\section{Quasispin and the fine structure of half-filled shells: limits and scaling}

\subsection{Model and dimensions}

Consider one configuration $l^N$ with a fixed radial function and the Hamiltonian
\begin{equation}
H=H_C+H_{\rm so},\qquad H_{\rm so}=\zeta\sum_{i=1}^N\mathbf l_i\cdot\mathbf s_i ,
\end{equation}
where $H_C$ is the Coulomb repulsion. Angular momenta are in units of $\hbar$, phases follow Condon and Shortley, and reduced elements are normalized by $\langle j\|j\|j\rangle=\sqrt{j(j+1)(2j+1)}$. In a $d$ shell $H_C$ is linear in the Racah parameters $A$, $B=(9F^2-5F^4)/441$ and $C=5F^4/63$, with $F^k$ the Slater integrals. Since $A$ shifts all levels equally, separations depend on three energies, which we take positive. Dimensional analysis gives each separation the form
\begin{equation}
\delta E=B\,f_N(\gamma,\eta),\qquad \gamma=C/B,\qquad \eta=\zeta/B .
\end{equation}
The parameters to be varied are thus $N$, $\eta$ and $\gamma$. For hydrogenic orbitals of charge $Z$ the radius scales as $1/Z$, so that $B,C\propto ZE_h$ and $\zeta\propto\alpha^2Z^4E_h$, where $E_h$ is the Hartree energy and $\alpha$ the fine-structure constant. Then $\gamma$ is fixed and $\eta\propto\alpha^2Z^3$.

\subsection{The quasispin theorem}

Group the $4l+2$ spin orbitals into $2l+1$ time-reversed pairs $(\mu,\bar\mu)$ and define
\begin{equation}
q_+^\mu=a_\mu^\dagger a_{\bar\mu}^\dagger,\qquad q_-^\mu=(q_+^\mu)^\dagger,\qquad q_z^\mu=\tfrac12(n_\mu+n_{\bar\mu}-1).
\end{equation}
These operators obey the commutation rules of an angular momentum. Their sum, the quasispin $\mathbf Q$, does not depend on the orbital basis and therefore commutes with $\mathbf L$ and $\mathbf S$. A state of seniority $v$ arises by repeated action of $Q_+$ on a $v$-electron state annihilated by $Q_-$. Its quantum numbers are
\begin{equation}
Q=\tfrac12(2l+1-v),\qquad M_Q=\tfrac12(N-2l-1).
\end{equation}

In the $jm$ basis the spin-orbit energy is $\epsilon_\mu=l\zeta/2$ for the $l+1$ pairs with $j=l+\frac12$, and $-(l+1)\zeta/2$ for the $l$ pairs with $j=l-\frac12$. These energies sum to zero, so
\begin{equation}
H_{\rm so}=\sum_\mu\epsilon_\mu(n_\mu+n_{\bar\mu})=2\sum_\mu\epsilon_\mu q_z^\mu ,
\end{equation}
which is the $z$ component of a quasispin vector. Now $H_{\rm so}/\zeta$ is the scalar part of the double tensor
\begin{equation}
W_{pq}=\sum_i s_p(i)\,l_q(i)=\sqrt{l(l+1)(2l+1)}\;V^{(11)}_{pq}.
\end{equation}
Separate spin and orbital rotations generate all nine components from it and commute with $\mathbf Q$. Hence $V^{(11)}$ has quasispin rank 1, and $\Delta v=0,\pm2$.

By the Wigner--Eckart theorem the dependence on $N$ resides in a Clebsch--Gordan coefficient, proportional to $M_Q$ for $Q\to Q$ and to $\sqrt{Q^2-M_Q^2}$ for $Q\to Q-1$. Write the states as $|N,v,\tau\rangle$, with $\tau$ the remaining labels. For $v<2l+1$,
\begin{equation}\label{qs:diag}
\langle N,v,\tau'|H_{\rm so}|N,v,\tau\rangle=x\,\langle v,v,\tau'|H_{\rm so}|v,v,\tau\rangle,\qquad x=\frac{2l+1-N}{2l+1-v},
\end{equation}
and for $v\le 2l-1$,
\begin{equation}\label{qs:off}
\begin{split}
\langle N,v+2,\tau'|H_{\rm so}|N,v,\tau\rangle={}&\sqrt{\frac{(N-v)(4l+2-v-N)}{4(2l-v)}}\\
&\times\langle v+2,v+2,\tau'|H_{\rm so}|v+2,v,\tau\rangle .
\end{split}
\end{equation}
Under $N\to4l+2-N$ the elements \eqref{qs:diag} change sign and the elements \eqref{qs:off} do not. At $N=2l+1$ the former vanish. For $v=2l+1$ the ratio $x$ is undefined, but then $Q=0$ and the triangle rule forbids a diagonal element. In a half-filled shell, therefore, only the elements with $\Delta v=\pm2$ survive.

The rotation $P=\exp(i\pi Q_y)$ extends this result to all orders. It interchanges particles and holes, reverses $H_{\rm so}$, and equals $(-1)^Q$ on states with $M_Q=0$. Because $H_C$ is invariant under time reversal and rotations, normal ordering of $PH_CP^{-1}$ returns $H_C$ plus a linear function of $N$. In the half-filled shell this addition is a constant, which is zero because $P$ preserves the trace. Thus
\begin{equation}\label{qs:parity}
PH(\zeta)P^{-1}=H(-\zeta)\qquad(N=2l+1).
\end{equation}
Since $P$ commutes with $\mathbf J$, a level that is nondegenerate within its $J$ at $\zeta=0$ has an expansion in even powers of $\zeta$, even if $H_C$ mixes seniorities.

\subsection{Dependence on filling}

The factor in Eq.~\eqref{qs:off} is proportional to $\sqrt{1-x^2}$. Near half filling it is stationary, $1-x^2/2+\dots$, while the diagonal elements pass linearly through zero. Near the ends of a seniority sequence, with $y=1-|x|$ small, it becomes $\sqrt{2y}\,(1-y/4+\dots)$, while the diagonal elements approach their largest magnitude.

For angular factors of order unity and a term separation $\Delta$, the first-order shift is of order $|x|\zeta$ and the second-order shift of order $\zeta^2/\Delta$. They cross over at $|x|\sim\zeta/\Delta$. A nonzero $|x|$ is at least $1/(2l+1)$, so for $\zeta/\Delta\ll1/(2l+1)$ the crossover lies within one electron of half filling.

As an example take the $v=3$ term ${}^4F$, within which $H_{\rm so}$ acts as $\lambda\,\mathbf L\cdot\mathbf S$. Its stretched state in $d^3$ has spin-up electrons in $m=2,1,0$, so $9\lambda/2=3\zeta/2$. Equation~\eqref{qs:diag} gives $\lambda=\zeta/3,\,0,\,-\zeta/3$ for $d^3,d^5,d^7$. The first-order width, from $J=3/2$ to $9/2$, is $7\zeta/2$ in $d^3$ and $d^7$ and zero in $d^5$.

\subsection{Weak coupling in $d^5$}

The quartets of $d^5$ are ${}^4P$, ${}^4D$, ${}^4F$ and ${}^4G$. Those of $d^3$ are ${}^4P$ and ${}^4F$, so ${}^4G$ and ${}^4D$ have $v=5$ and couple to $v=3$ alone. Each $v=3$ term is the single one with its $S'L'$ and $P=-1$, and is consequently an eigenstate of $H_C$. If $\zeta$ is small compared with the distance to every other term containing the same $J$, perturbation theory gives
\begin{equation}\label{qs:second}
\delta E_J=-\zeta^2\sum_{S'L'}\frac{w^2}{\Delta}+O(\zeta^4),\qquad
w^2=R\begin{Bmatrix}L&S&J\\S'&L'&1\end{Bmatrix}^2 .
\end{equation}
Here $\Delta=E(S'L')-E(SL)$ and $R=|\langle S'L'\|W\|SL\rangle|^2$. The fine structure scales as $B\eta^2$ instead of $B\eta$, or hydrogenically as $\alpha^4Z^7$ instead of $\alpha^2Z^4$.

To find $R$, note that a quartet with $M_S=3/2$ has one spin-up hole and one spin-down electron. Each spin group carries orbital angular momentum 2. Put $\mathbf L=\mathbf l_\uparrow+\mathbf l_\downarrow$ and $\mathbf D=\mathbf l_\uparrow-\mathbf l_\downarrow$. The reduction formula for two coupled angular momenta gives $K\equiv|\langle L'\|D\|L\rangle|^2=L_>(25-L_>^2)$ for $L'=L\pm1$, where $L_>$ is the larger of $L,L'$, and $K=0$ for $L'=L$. Since $W_{0q}=D_q/2$ and the squared spin Clebsch--Gordan coefficient is $3/5$, quartet partners have
\begin{equation}\label{qs:R4}
R_4=\tfrac53K .
\end{equation}

Doublets are reached by the spin flip $Y_a=\sum_i s_-(i)\,l_a(i)$, with $a$ a Cartesian index. Among the $M_S=3/2$ states of one quartet with $L\ne1$, Wick's theorem gives
\begin{equation}
Y_a^\dagger Y_b=10\,\delta_{ab}-\tfrac12(L_bL_a+D_bD_a).
\end{equation}
The first term is ${\rm Tr}\,l_al_b$; the second, equal to $-(l_{\uparrow b}l_{\uparrow a}+l_{\downarrow b}l_{\downarrow a})$, removes the flips blocked by the Pauli principle. Couple the vector index with $L$ to $L'$ and use $[L_a,L_b]=[D_a,D_b]=i\epsilon_{abc}L_c$. The eigenvalues are
\begin{equation}
\nu=10-t-\tfrac12L(L+1)\delta_{LL'}-\frac{K}{2(2L'+1)},
\end{equation}
with $t=L,\,-1,\,-L-1$ for $L'=L+1,\,L,\,L-1$. The spherical spin component $p=-1$ of $W$ is $Y/\sqrt2$, and the squared spin coefficients are $2/5$ for quartets and $1/2$ for doublets. Hence $(2L'+1)\nu/2=R_4/10+R_2/4$, and doublet partners have
\begin{equation}\label{qs:R2}
R_2=2(2L'+1)\left[10-t-\tfrac12L(L+1)\delta_{LL'}\right]-R_4 .
\end{equation}

For the denominators we use Racah's term energies, measured from ${}^6S$: $E({}^4G)=10B+5C$, $E({}^4D)=17B+5C$, $E({}^2I)=11B+8C$, and those of the $v=3$ partners in the following table. Its strengths come from Eqs.~\eqref{qs:R4} and \eqref{qs:R2}.
\begin{center}
\begin{tabular}{llcccc}
\hline
Partner & Energy & $\Delta({}^4G)$ & $R({}^4G)$ & $\Delta({}^4D)$ & $R({}^4D)$\\
\hline
${}^4P$ & $7B+7C$ & -- & 0 & $-10B+2C$ & 70\\
${}^4F$ & $22B+7C$ & $12B+2C$ & 60 & $5B+2C$ & 80\\
${}^2P$ & $55B+10C$ & -- & 0 & $38B+5C$ & 8\\
${}^2D$ & $31B+10C$ & -- & 0 & $14B+5C$ & 80\\
${}^2F$ & $10B+10C$ & $5C$ & 150 & $-7B+5C$ & 32\\
${}^2G$ & $38B+10C$ & $28B+5C$ & 18 & -- & 0\\
${}^2H$ & $13B+10C$ & $3B+5C$ & 132 & -- & 0\\
\hline
\end{tabular}
\end{center}

\subsection{From small to large $\eta$}

The $J=11/2$ block can be followed at any coupling. It contains ${}^4G$, ${}^2H$ and ${}^2I$, of seniorities 5, 3 and 5, and Eq.~\eqref{qs:second} gives $w^2=3$ for ${}^4G$--${}^2H$. In $jj$ coupling, with $n$ electrons in $j=3/2$, the spin-orbit energy is $5\zeta(2-n)/2$, and $J=11/2$ occurs once each for $n=1,2,3$. The eigenvalues $0,\pm5\zeta/2$ fix the remaining squared element as $25/4-3=13/4$. With energies measured from ${}^4G$ and state phases chosen to make the couplings positive,
\begin{equation}\label{qs:block}
H=\begin{pmatrix}0&\sqrt3\,\zeta&0\\ \sqrt3\,\zeta&a&\frac{\sqrt{13}}2\zeta\\ 0&\frac{\sqrt{13}}2\zeta&b\end{pmatrix},\qquad a=3B+5C,\quad b=B+3C .
\end{equation}
The lowest root satisfies $E=-3\zeta^2/[a-E-13\zeta^2/(4b-4E)]$. For $\zeta\ll a,b$ one iteration gives
\begin{equation}\label{qs:small}
E=-\frac{3\zeta^2}{a}+\frac{3\zeta^4}{a^2}\left(\frac3a-\frac{13}{4b}\right)+O(\zeta^6).
\end{equation}
For $\zeta\gg a,b$ we treat $H_C$ as the perturbation. The lowest spin-orbit eigenvector has weights $6/25$, $1/2$ and $13/50$ on the three terms, so
\begin{equation}
E=-\frac52\zeta+\frac a2+\frac{13b}{50}+O(1/\zeta).
\end{equation}
We define a crossover as the point where the leading terms of two limits are equal. The quadratic law here gives way to the linear one at $\zeta_c=5a/6$, or $\eta_c=5(3+5\gamma)/6$.

The depression $-E/B$ of the lowest root of Eq.~\eqref{qs:block} is plotted against $\eta$ at fixed $\gamma=3.5$, together with the leading terms of the two limits. On the logarithmic axes its slope changes smoothly from 2 at weak coupling, where the first-order shift vanishes, to 1 in $jj$ coupling. The two laws intersect at $\eta_c=17.1$, where both overestimate the exact depression.

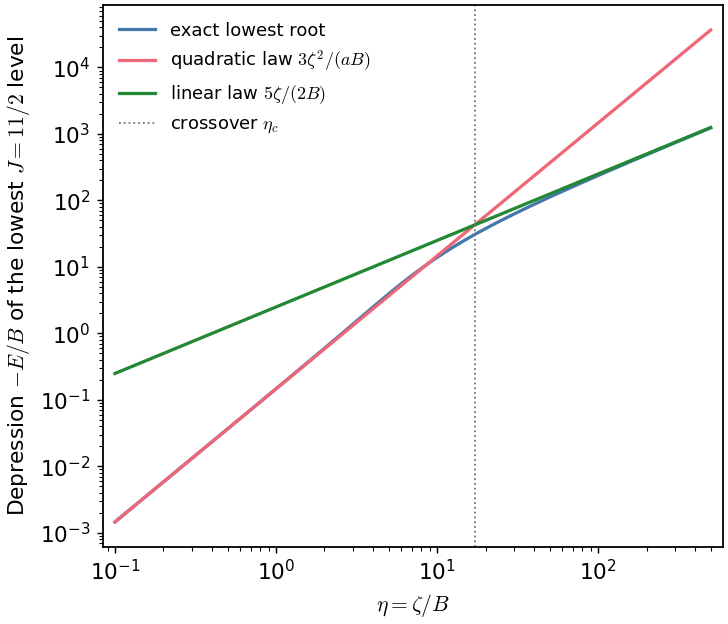

\subsection{From small to large $\gamma$}

Write each denominator as $\Delta=\beta B+\kappa C$ and keep the weak-coupling premise, which includes $\zeta\ll7B$, the distance between ${}^4G$ and ${}^4D$. For large $\gamma$, Eq.~\eqref{qs:second} expands as
\begin{equation}\label{qs:largeg}
\delta E_J=-\frac{\zeta^2}{C}\left[c_J-\frac{c_J'}{\gamma}+O(\gamma^{-2})\right],\qquad
c_J=\sum\frac{w^2}{\kappa},\quad c_J'=\sum\frac{\beta w^2}{\kappa^2}.
\end{equation}
Since $\kappa$ is 2 or 5, every level is depressed in this limit. The series converges for all levels of a term when $\gamma$ exceeds the largest $|\beta/\kappa|$, which is 6 for ${}^4G$ and $38/5$ for ${}^4D$.

For small $\gamma$ the ${}^4D$ denominators remain finite, but the ${}^4G$--${}^2F$ distance $5C$ closes. The shifts of ${}^4G_{5/2}$ and ${}^4G_{7/2}$ then grow as $1/\gamma$, while the other two have no ${}^2F$ partner and stay finite. For $J=5/2$, $w^2$ is $75/14$ with ${}^2F$ and $15/28$ with ${}^4F$. Provided that $\zeta\ll C$,
\begin{equation}
\begin{split}
\delta E({}^4G_{5/2})&=-\frac{\zeta^2}{B}\left[\frac{15}{14\gamma}+\frac5{112}+O(\gamma)\right],\\
\delta E({}^4G_{11/2})&=-\frac{\zeta^2}{B}\left[1-\frac53\gamma+O(\gamma^2)\right].
\end{split}
\end{equation}

Between these limits ${}^4D$ meets ${}^2F$ at $\gamma=7/5$ and ${}^4P$ at $\gamma=5$. Near such a degeneracy let both $\zeta$ and $|\Delta|$ be small compared with the distances to the other terms. Diagonalizing the two-level block, with $w>0$, gives
\begin{equation}\label{qs:two}
\delta E=\frac\Delta2\left[1-\sqrt{1+\frac{4w^2\zeta^2}{\Delta^2}}\right]\simeq
\begin{cases}
-\dfrac{w^2\zeta^2}{\Delta}\left(1-\dfrac{w^2\zeta^2}{\Delta^2}\right), & w\zeta\ll|\Delta|,\\[2ex]
-{\rm sgn}(\Delta)\,w\zeta+\dfrac\Delta2, & w\zeta\gg|\Delta|.
\end{cases}
\end{equation}
The crossover is at $\zeta_c=|\Delta|/w$. At $\Delta=0$ the surviving $\Delta v=\pm2$ element produces the linear shifts $\pm w\zeta$. Reversing $\zeta$ interchanges the two levels, as Eq.~\eqref{qs:parity} requires. For ${}^4D$--${}^4P$, $w^2=7/12,\ 28/15,\ 49/20$ at $J=1/2,\ 3/2,\ 5/2$, and the linear regime occupies $|\gamma-5|<w\eta/2$.

\subsection{Numbers for a model of Mn$^{2+}$}

For Mn$^{2+}$ $3d^5$ we assume the round parameters $B=1000$~cm$^{-1}$, $C=3500$~cm$^{-1}$ and $\zeta=350$~cm$^{-1}$; all results below belong to this model. Then $\gamma=3.5$, $\eta=0.35$, and the second-order scale is $\zeta^2/B=122.5$~cm$^{-1}$. The table lists the shifts from Eq.~\eqref{qs:second} and the parameter-free coefficients of Eq.~\eqref{qs:largeg}.
\begin{center}
\begin{tabular}{lccc}
\hline
Level & $\delta E_J$ (cm$^{-1}$) & $c_J$ & $c_J'$\\
\hline
${}^4G_{5/2}$ & $-41.0$ & $1.339$ & $1.61$\\
${}^4G_{7/2}$ & $-22.6$ & $0.981$ & $3.18$\\
${}^4G_{9/2}$ & $-11.7$ & $0.692$ & $3.26$\\
${}^4G_{11/2}$ & $-17.9$ & $0.600$ & $0.36$\\
\hline
${}^4D_{1/2}$ & $22.3$ & $0.425$ & $-0.45$\\
${}^4D_{3/2}$ & $59.5$ & $1.800$ & $-2.04$\\
${}^4D_{5/2}$ & $68.4$ & $2.711$ & $-2.42$\\
${}^4D_{7/2}$ & $-30.8$ & $1.086$ & $1.82$\\
\hline
\end{tabular}
\end{center}
The widths are 29.3~cm$^{-1}$ for ${}^4G$ and 99.2~cm$^{-1}$ for ${}^4D$, against a first-order width of 1225~cm$^{-1}$ for $d^3\,{}^4F$ at the same $\zeta$. Neither multiplet is monotonic in $J$, so neither follows the Land\'e interval rule.

The model's $\gamma$ lies below both convergence thresholds of Eq.~\eqref{qs:largeg}, and its level pattern differs from the large-$\gamma$ one. In ${}^4G$ the $J=11/2$ level lies below $J=9/2$; the two cross at $\gamma=25.1$. In ${}^4D$ the three levels with $J\le5/2$ are pushed upward by ${}^4P$, which lies 3000~cm$^{-1}$ lower, whereas $J=7/2$ has no ${}^4P$ partner and is depressed.

For ${}^4G_{11/2}$ the crossover is at $\zeta_c=17083$~cm$^{-1}$. The two terms of Eq.~\eqref{qs:small} are $-17.9268$ and $-0.0146$~cm$^{-1}$, and the lowest eigenvalue of Eq.~\eqref{qs:block} is $-17.941$~cm$^{-1}$. For ${}^4D_{5/2}$ the nearby ${}^4P$ brings the crossover down to $\zeta_c=1917$~cm$^{-1}$, and Eq.~\eqref{qs:two} reduces the ${}^4P$ contribution from 100.0 to 96.9~cm$^{-1}$. Both levels are on the quadratic side, with $\zeta/\zeta_c=0.020$ and $0.18$ respectively. At the same $\eta$, the ${}^4D_{5/2}$ level would enter the linear regime for $|\gamma-5|<0.27$.